\section{Photon propagator by images and the vacuum stress between conducting plates}

\subsection{Premises and conventions}

We use Heaviside--Lorentz units with $\hbar=c=1$ and restore $\hbar$ and $c$ in the final results. A spacetime point is $X^\mu=(t,x,y,z)$, the metric is $\eta_{\mu\nu}=\mathrm{diag}(-1,1,1,1)$, and $n^\mu=(0,0,0,1)$ is the unit vector along $z$. The indices $i,j,k$ are spatial. The field strength is $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$, with $E_i=F_{i0}$ and $B_i=\frac12\epsilon_{ijk}F_{jk}$. The stress tensor $T^{\mu\nu}=F^{\mu\rho}F^{\nu}{}_{\rho}-\frac14\eta^{\mu\nu}F^{\rho\sigma}F_{\rho\sigma}$ has the components
\begin{equation}
\begin{aligned}
T^{00}&=\tfrac12(\mathbf E^2+\mathbf B^2),\qquad T^{0i}=(\mathbf E\times\mathbf B)_i,\\
T^{ij}&=\delta_{ij}T^{00}-E_iE_j-B_iB_j .
\end{aligned}
\label{eq:T}
\end{equation}
Here $T^{zz}$ is the flux of $z$ momentum in the $+z$ direction, so a positive value is a pressure and a negative value a tension.

The derivation rests on four premises.
\begin{enumerate}
\item Away from the mirrors the field is the free Maxwell field.
\item The mirrors are two infinite rigid sheets at rest at $z=0$ and $z=a$. They are perfect conductors at all frequencies, so that on both faces of each sheet
\begin{equation}
E_x=E_y=B_z=0 .
\label{eq:bc}
\end{equation}
\item The temperature is zero: the field is in its ground state in the gap and in the two outer half-spaces.
\item The expectation value of a product of two fields at one point is defined by point splitting. The product is evaluated at two distinct points, its value in space without mirrors is subtracted, and the points are then brought together.
\end{enumerate}
Symbols such as $\langle E_x^2\rangle$ and $\langle T^{\mu\nu}\rangle$ denote these subtracted values. Being a difference, the expectation value of a square can have either sign.

\subsection{The free propagator}

We quantise in the Feynman gauge by the Gupta--Bleuler method. Each component of $A_\mu$ then obeys the wave equation, the Lorenz condition is imposed on the states, and the correlators of $F_{\mu\nu}$ in the Fock vacuum are those of the physical ground state. Without mirrors the time-ordered correlator is
\begin{equation}
\langle0|\mathrm T\,A_\mu(X)A_\nu(X')|0\rangle=\eta_{\mu\nu}D(s),\qquad s=X-X',
\label{eq:free}
\end{equation}
where $D$ is the propagator of a massless scalar field. With $r=|\mathbf s|$, and with $|s^0|$ given an infinitesimal negative imaginary part, the angular and radial integrations give
\begin{equation}
\begin{aligned}
D(s)&=\int\frac{d^3k}{(2\pi)^3\,2k}\,e^{i\mathbf k\cdot\mathbf s-ik|s^0|}\\
&=\frac{1}{4\pi^2r}\int_0^\infty dk\,\sin(kr)\,e^{-ik|s^0|}
=\frac{1}{4\pi^2(s^2+i0)} ,
\end{aligned}
\label{eq:D}
\end{equation}
with $s^2=r^2-(s^0)^2$.

\subsection{From cavity modes to images}

Condition \eqref{eq:bc} states that $F_{\mu\nu}$ vanishes on a mirror when both indices lie in the set $\{0,x,y\}$. We meet it by imposing
\begin{equation}
A_0=A_x=A_y=0,\qquad \partial_zA_z=0\qquad\text{at } z=0,\,a .
\label{eq:bcA}
\end{equation}
The first three conditions imply \eqref{eq:bc}, because a function that vanishes on a plane has vanishing derivatives along that plane. The fourth makes $\partial^\mu A_\mu$ vanish on the mirrors, as the Lorenz condition requires.

In the gap, $A_0$, $A_x$ and $A_y$ are therefore expanded in the normalised Dirichlet functions $f_m^-$, and $A_z$ in the Neumann functions $f_m^+$:
\begin{equation}
f_m^-=\sqrt{\frac2a}\,\sin k_mz,\qquad
f_m^+=\sqrt{\frac2a}\,\cos k_mz,\qquad k_m=\frac{m\pi}{a},
\end{equation}
for $m\ge1$, together with $f_0^+=1/\sqrt a$ and $f_0^-=0$. A mode with wave vector $\mathbf q$ parallel to the mirrors has the frequency $\omega=(q^2+k_m^2)^{1/2}$. For each $m\ge1$ there are four amplitudes. The Lorenz condition removes one, and a gauge transformation whose gauge function is a solution of the wave equation proportional to $f_m^-$ removes another, leaving two physical polarisations. For $m=0$ there is the single amplitude $A_z$. It is independent of $z$, satisfies the Lorenz condition and is one physical mode.

Every amplitude is a harmonic oscillator. With $\boldsymbol\rho=(x,y)$, the ground-state propagators of a Dirichlet and of a Neumann component are thus
\begin{equation}
D_\mp(X,X')=\sum_{m\ge0}f_m^\mp(z)f_m^\mp(z')\int\frac{d^2q}{(2\pi)^2\,2\omega}\,
e^{i\mathbf q\cdot(\boldsymbol\rho-\boldsymbol\rho')-i\omega|t-t'|}.
\label{eq:modes}
\end{equation}
The integral is an even function $g(k_m)$. Writing the products of sines and of cosines as exponentials extends the sum to all integers:
\begin{equation}
\sum_{m\ge0}f_m^\mp(z)f_m^\mp(z')\,g(k_m)
=\frac1{2a}\sum_{m=-\infty}^{\infty}\left[e^{ik_m(z-z')}\mp e^{ik_m(z+z')}\right]g(k_m).
\end{equation}
The $m=0$ term on the right is zero for the upper sign and $g(0)/a$ for the lower sign, in agreement with $f_0^\mp$. We now apply the Poisson summation formula,
\begin{equation}
\frac1{2a}\sum_{m=-\infty}^{\infty}\Phi(k_m)
=\sum_{l=-\infty}^{\infty}\int\frac{dk_z}{2\pi}\,\Phi(k_z)\,e^{-2ilak_z},
\end{equation}
which is permitted because the imaginary part of the time difference makes the summand decay exponentially. The integral over $k_z$ joins the one over $\mathbf q$ to form the three-dimensional integral in \eqref{eq:D}. Each term is then a free propagator from a displaced source:
\begin{equation}
D_\mp(X,X')=\sum_{l=-\infty}^{\infty}\left[D(s_l)\mp D(\tilde s_l)\right],
\end{equation}
\begin{equation}
s_l=X-X'-2la\,n,\qquad \tilde s_l=X-\Lambda X'-2la\,n .
\end{equation}
The matrix $\Lambda^\mu{}_\nu=\delta^\mu_\nu-2n^\mu n_\nu$ is the reflection $z\to-z$. Since $\Lambda_{\mu\nu}=\mathrm{diag}(-1,1,1,-1)$ differs from $\eta_{\mu\nu}$ by the sign of its $zz$ entry, the three Dirichlet components and the Neumann component combine into the photon propagator in the gap,
\begin{equation}
\langle0|\mathrm T\,A_\mu(X)A_\nu(X')|0\rangle
=\sum_{l=-\infty}^{\infty}\left[\eta_{\mu\nu}D(s_l)-\Lambda_{\mu\nu}D(\tilde s_l)\right].
\label{eq:images}
\end{equation}
We call the first family of terms even images and the second odd images, according to the number of reflections that produce them.

The boundary conditions can be read off from \eqref{eq:images}. At $z=0$ the vectors $s_l$ and $\tilde s_{-l}$ have opposite $z$ components and agree in the others. At $z=a$ the same is true of $s_l$ and $\tilde s_{1-l}$. Within each pair the values of $D$ are equal and the $z$ derivatives are opposite, so $D_-$ and $\partial_zD_+$ vanish on both mirrors.

The even term with $l=0$ is the free propagator \eqref{eq:free}, and the fourth premise amounts to omitting it. When $X'\to X$ with $0<z<a$, every remaining separation becomes a nonzero spacelike vector $Ln$, with
\begin{equation}
L=-2la\quad(\text{even},\ l\ne0),\qquad L=2(z-la)\quad(\text{odd}).
\label{eq:L}
\end{equation}
These terms are smooth at coincidence, and the order of the operators has no effect on them.

\subsection{Field correlators of a single image}

In free space a derivative with respect to $X'$ is minus the derivative with respect to $s$. Taking the curl of \eqref{eq:free} at both points gives, at spacelike separation, the correlator of $F_{\mu\nu}(X)$ and $F_{\rho\sigma}(X')$:
\begin{equation}
G_{\mu\nu\rho\sigma}(s)=-\left(\eta_{\nu\sigma}\partial_\mu\partial_\rho-\eta_{\nu\rho}\partial_\mu\partial_\sigma-\eta_{\mu\sigma}\partial_\nu\partial_\rho+\eta_{\mu\rho}\partial_\nu\partial_\sigma\right)D(s).
\label{eq:G}
\end{equation}
An even image contributes $G_{\mu\nu\rho\sigma}(s_l)$. In an odd image, the index of $A(X')$ carries one matrix $\Lambda$, and the chain rule supplies a second for the derivative with respect to $X'$. With the minus sign in \eqref{eq:images}, its contribution is
\begin{equation}
-\Lambda_\rho{}^{\alpha}\Lambda_\sigma{}^{\beta}\,G_{\mu\nu\alpha\beta}(\tilde s_l).
\label{eq:odd}
\end{equation}

Two differentiations of \eqref{eq:D} give
\begin{equation}
\partial_\mu\partial_\nu D=\frac{1}{2\pi^2(s^2)^2}\left(\frac{4s_\mu s_\nu}{s^2}-\eta_{\mu\nu}\right).
\end{equation}
At $s=Ln$ this becomes
\begin{equation}
\partial_\mu\partial_\nu D=-\frac{h_{\mu\nu}}{2\pi^2L^4},\qquad
h_{\mu\nu}=\eta_{\mu\nu}-4n_\mu n_\nu=\mathrm{diag}(-1,1,1,-3).
\end{equation}
Both $\eta$ and $h$ are diagonal. Hence \eqref{eq:G} vanishes unless the index pair $(\rho,\sigma)$ equals the pair $(\mu,\nu)$ up to order, and the diagonal matrix $\Lambda$ does not change this. All correlators between different Cartesian components, and all those between $\mathbf E$ and $\mathbf B$, are therefore zero at coincidence. The others are, for $\mu\ne\nu$ and without summation,
\begin{equation}
G_{\mu\nu\mu\nu}(Ln)=\frac{\eta_{\nu\nu}h_{\mu\mu}+\eta_{\mu\mu}h_{\nu\nu}}{2\pi^2L^4}.
\end{equation}
The numerator is $-1-1=-2$ for $E_x$ and $E_y$, and $3-1=2$ for $E_z$. It is $1-3=-2$ for $B_x$ and $B_y$, and $1+1=2$ for $B_z$. One even image thus contributes
\begin{equation}
\langle E_iE_j\rangle_{\rm even}=\langle B_iB_j\rangle_{\rm even}
=\frac{1}{\pi^2L^4}\,\mathrm{diag}(-1,-1,1).
\label{eq:evenEB}
\end{equation}
For an odd image, \eqref{eq:odd} supplies the factor $+1$ when the index pair contains $z$, that is for $E_z$, $B_x$ and $B_y$. It supplies $-1$ for $E_x$, $E_y$ and $B_z$. One odd image thus contributes
\begin{equation}
\langle E_iE_j\rangle_{\rm odd}=-\langle B_iB_j\rangle_{\rm odd}=\frac{\delta_{ij}}{\pi^2L^4}.
\label{eq:oddEB}
\end{equation}

\subsection{Summation of the images}

The terms \eqref{eq:evenEB} and \eqref{eq:oddEB} fall off as $l^{-4}$. The differentiated series converge uniformly on closed intervals inside the gap, which justifies differentiating \eqref{eq:images} term by term. With the distances \eqref{eq:L} and $\zeta(4)=\pi^4/90$, the even images sum to the constant
\begin{equation}
u=\sum_{l\ne0}\frac{1}{\pi^2(2la)^4}=\frac{\zeta(4)}{8\pi^2a^4}=\frac{\pi^2}{720\,a^4}.
\label{eq:u}
\end{equation}
For the odd images we start from the partial-fraction expansion $\sum_l(\xi-l)^{-2}=\pi^2/\sin^2\pi\xi$, valid for noninteger $\xi$. Differentiating it twice gives
\begin{equation}
6\sum_{l=-\infty}^{\infty}\frac1{(\xi-l)^4}=\pi^4\left(\frac{6}{\sin^4\pi\xi}-\frac{4}{\sin^2\pi\xi}\right).
\end{equation}
Setting $\xi=z/a$ and $\theta=\pi z/a$, we obtain
\begin{equation}
w(z)=\sum_{l=-\infty}^{\infty}\frac{1}{16\pi^2(z-la)^4}
=\frac{\pi^2}{48\,a^4}\,\frac{3-2\sin^2\theta}{\sin^4\theta}.
\label{eq:w}
\end{equation}
The mean squares of the field components in the gap are then
\begin{equation}
\begin{aligned}
\langle E_x^2\rangle=\langle E_y^2\rangle&=-u+w, &\qquad \langle E_z^2\rangle&=u+w,\\
\langle B_x^2\rangle=\langle B_y^2\rangle&=-u-w, &\qquad \langle B_z^2\rangle&=u-w,
\end{aligned}
\label{eq:comp}
\end{equation}
and their sums are
\begin{equation}
\langle\mathbf E^2\rangle=-u+3w(z),\qquad \langle\mathbf B^2\rangle=-u-3w(z).
\label{eq:squares}
\end{equation}

\subsection{Stress tensor and pressure}

The diagonal components of \eqref{eq:T} contain the fields in the combinations $E_i^2+B_i^2$. The function $w$, which diverges at the mirrors, cancels from each of them. From \eqref{eq:comp},
\begin{equation}
\begin{aligned}
\langle T^{00}\rangle&=\tfrac12(-u+3w-u-3w)=-u,\\
\langle T^{xx}\rangle=\langle T^{yy}\rangle&=-u-(-2u)=u,\\
\langle T^{zz}\rangle&=-u-2u=-3u .
\end{aligned}
\end{equation}
The off-diagonal components are built from the mixed correlators, which vanish. The vacuum stress in the gap is therefore
\begin{equation}
\langle T^{\mu\nu}\rangle=\frac{\pi^2\hbar c}{720\,a^4}\left(\eta^{\mu\nu}-4n^\mu n^\nu\right)
=\frac{\pi^2\hbar c}{720\,a^4}\,\mathrm{diag}(-1,1,1,-3).
\label{eq:stress}
\end{equation}
It is constant across the gap and hence conserved. Its trace is proportional to $\eta_{\mu\nu}(\eta^{\mu\nu}-4n^\mu n^\nu)=4-4$ and is zero.

The force on a mirror involves the stress on both of its faces. An outer half-space is the limit $a\to\infty$ of the gap at fixed distance from one mirror, and in this limit \eqref{eq:stress} vanishes. The free-space term that was subtracted is the same on the two faces and drops out of their difference. By momentum conservation, the force per unit area on the mirror at $z=a$, counted along $+z$, is the momentum flux arriving from the gap minus the flux leaving on the outer side:
\begin{equation}
P(a)=\langle T^{zz}\rangle_{z\to a^-}-\langle T^{zz}\rangle_{z\to a^+}
=-\frac{\pi^2\hbar c}{240\,a^4}.
\label{eq:P}
\end{equation}
The negative sign means that the mirrors attract each other. The energy per unit area is the integral of the energy density across the gap,
\begin{equation}
\mathcal E(a)=\int_0^a dz\,\langle T^{00}\rangle=-\frac{\pi^2\hbar c}{720\,a^3}.
\label{eq:energy}
\end{equation}
It satisfies $P=-d\mathcal E/da$, so the work done in moving a mirror slowly equals the change of the field energy.

The same energy follows from the zero-point energies of the physical modes. Two polarisations for each $m\ge1$ and one for $m=0$ are counted by a single sum over all integers $m$. We insert a convergence factor $e^{-\tau\omega}$ with $\tau>0$, use $q\,dq=\omega\,d\omega$, and sum a geometric series:
\begin{equation}
\begin{aligned}
\mathcal E_\tau&=\frac12\sum_{m=-\infty}^{\infty}\int\frac{d^2q}{(2\pi)^2}\,\omega e^{-\tau\omega}
=\frac1{4\pi}\sum_{m=-\infty}^{\infty}\int_{|k_m|}^\infty d\omega\,\omega^2e^{-\tau\omega}\\
&=\frac1{4\pi}\frac{\partial^2}{\partial\tau^2}\left[\frac1\tau\coth\frac{\pi\tau}{2a}\right].
\end{aligned}
\end{equation}
The expansion $\coth v=1/v+v/3-v^3/45+O(v^5)$ gives
\begin{equation}
\mathcal E_\tau=\frac{3a}{\pi^2\tau^4}-\frac{\pi^2}{720\,a^3}+O(\tau^2).
\end{equation}
The first term is $a$ times the free-space energy density $\int d^3k\,(2\pi)^{-3}\,k\,e^{-\tau k}=3/(\pi^2\tau^4)$. Subtracting it and letting $\tau\to0$ reproduces \eqref{eq:energy}.

\subsection{One mirror and the Casimir--Polder energy}

Let $a\to\infty$ at fixed $z>0$. The constant $u$ and all terms of \eqref{eq:w} with $l\ne0$ vanish as $a^{-4}$. What remains is the odd image at distance $2z$, for which $w=1/(16\pi^2z^4)$. Equation \eqref{eq:squares} becomes
\begin{equation}
\langle\mathbf E^2\rangle=-\langle\mathbf B^2\rangle=\frac{3\hbar c}{16\pi^2z^4}.
\label{eq:one}
\end{equation}
In SI units the left-hand members are $\epsilon_0\langle\mathbf E^2\rangle$ and $-\langle\mathbf B^2\rangle/\mu_0$. The electric and magnetic energy densities are separately nonzero, and their sum is zero.

As a further premise, take a point particle at rest with an isotropic electric polarisability that is independent of frequency, and with no magnetic response. Let $\alpha_0$ be its polarisability volume. The induced dipole moment is then $\mathbf p=4\pi\alpha_0\mathbf E$ in Heaviside--Lorentz units, or $4\pi\epsilon_0\alpha_0\mathbf E$ in SI units. The interaction energy, built up as the field rises from zero, is
\begin{equation}
H_{\rm int}=-\int_0^{\mathbf E}\mathbf p\cdot d\mathbf E=-2\pi\alpha_0\,\mathbf E^2 .
\end{equation}
To first order in $\alpha_0$ the energy shift is the expectation value of $H_{\rm int}$ in the unperturbed ground state. Its free-space part does not depend on position and is removed by the fourth premise. Inserting \eqref{eq:one} gives the Casimir--Polder energy
\begin{equation}
U(z)=-2\pi\alpha_0\langle\mathbf E^2\rangle=-\frac{3\hbar c\,\alpha_0}{8\pi z^4}.
\label{eq:CP}
\end{equation}
The force $-dU/dz=-3\hbar c\,\alpha_0/(2\pi z^5)$ points towards the mirror for $\alpha_0>0$. For the same particle between two mirrors, \eqref{eq:squares} gives
\begin{equation}
U(z)=-\frac{\pi^3\hbar c\,\alpha_0}{a^4}\left[\frac{3-2\sin^2\theta}{8\sin^4\theta}-\frac1{360}\right],
\end{equation}
which approaches \eqref{eq:CP} as $z/a\to0$.

The sum over all images gives the energy between two mirrors, which is plotted as $-U$ in units of $\hbar c\,\alpha_0/a^4$ at fixed $a$, together with the result \eqref{eq:CP} for each mirror alone. Near either mirror the closest odd image dominates, and the full curve joins the single-mirror curve. At the midplane $|U|$ is smallest, with the value 3.79 in these units, or 1.98 times that of one mirror; for $\alpha_0>0$ the particle is in unstable equilibrium there.

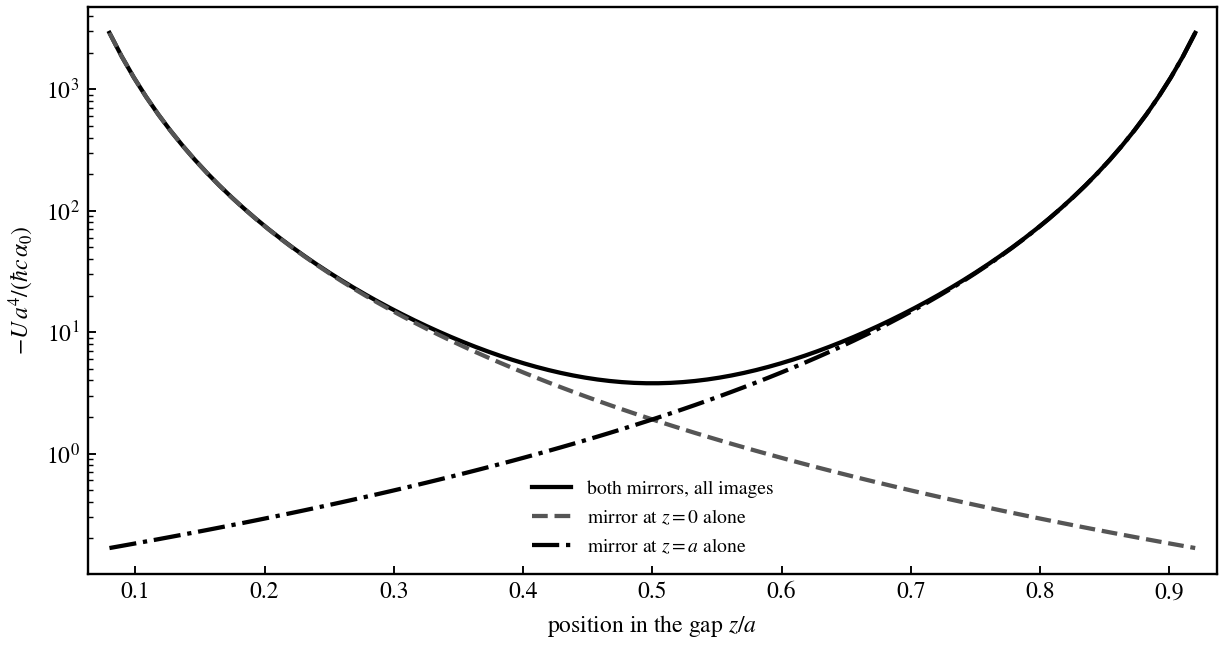

\subsection{A sphere over a plate in the proximity approximation}

Consider a perfectly conducting sphere of radius $R$ above a plane mirror, and let $a$ now denote the distance of closest approach. At distance $\rho$ from the symmetry axis, the gap between the plate and the near hemisphere is
\begin{equation}
H(\rho)=a+R-\sqrt{R^2-\rho^2}.
\end{equation}
The proximity approximation is an additional premise, adopted here for $a\ll R$. It states that each annulus of the near hemisphere contributes to the axial force its projected area $2\pi\rho\,d\rho$ times the parallel-plate pressure \eqref{eq:P} at the local gap. From $\rho^2=R^2-(R+a-H)^2$ we have $\rho\,d\rho=(R+a-H)\,dH$, so the summed force is
\begin{equation}
F_\Sigma=2\pi\int_0^R P\bigl(H(\rho)\bigr)\,\rho\,d\rho
=2\pi\int_a^{a+R}(R+a-H)\,P(H)\,dH .
\label{eq:sum}
\end{equation}
We substitute $P=-d\mathcal E/dH$ and integrate by parts. The boundary term at $H=a+R$ vanishes, and \eqref{eq:energy} gives
\begin{equation}
F_\Sigma=2\pi R\,\mathcal E(a)-2\pi\int_a^{a+R}\mathcal E(H)\,dH
=2\pi R\,\mathcal E(a)\,(1-\delta),
\end{equation}
\begin{equation}
\delta=\frac{a}{2R}\left[1-\frac{a^2}{(a+R)^2}\right].
\end{equation}
Since $0<\delta<a/(2R)$, the force and its gradient are, to leading order in $a/R$,
\begin{equation}
F=2\pi R\,\mathcal E(a)=-\frac{\pi^3\hbar c\,R}{360\,a^3},\qquad
\frac{dF}{da}=\frac{\pi^3\hbar c\,R}{120\,a^4}.
\label{eq:PFA}
\end{equation}
To the same order, the part of \eqref{eq:sum} with $H\le2a$ equals $2\pi R\,[\mathcal E(a)-\mathcal E(2a)]$, which is $7/8$ of $F$. This part comes from a cap of lateral radius $\rho_1=\sqrt{a(2R-a)}$.

As a numerical illustration, take a gold sphere of radius $R={}$100~$\mu$m at a distance $a={}$500~nm from a plate, so that $R/a={}$200. Both surfaces are assumed to be smooth, rigid, perfect mirrors at zero temperature. The numbers that follow belong to this model, and no material property of gold enters them.

At the closest gap, \eqref{eq:energy} gives a binding energy per unit area $|\mathcal E|={}$3.47~nJ\,m$^{-2}$, and \eqref{eq:P} gives a tension $|P|={}$20.8~mPa. The cap with $H\le2a$ has the radius $\rho_1={}$9.99~$\mu$m and carries 87.6\% of the sum \eqref{eq:sum}. The whole sum is smaller in magnitude than its leading term by $\delta={}$0.25\%. By \eqref{eq:PFA}, the sphere is drawn towards the plate with a force $|F|={}$2.18~pN, and the force gradient is $dF/da={}$13.1~$\mu$N\,m$^{-1}$.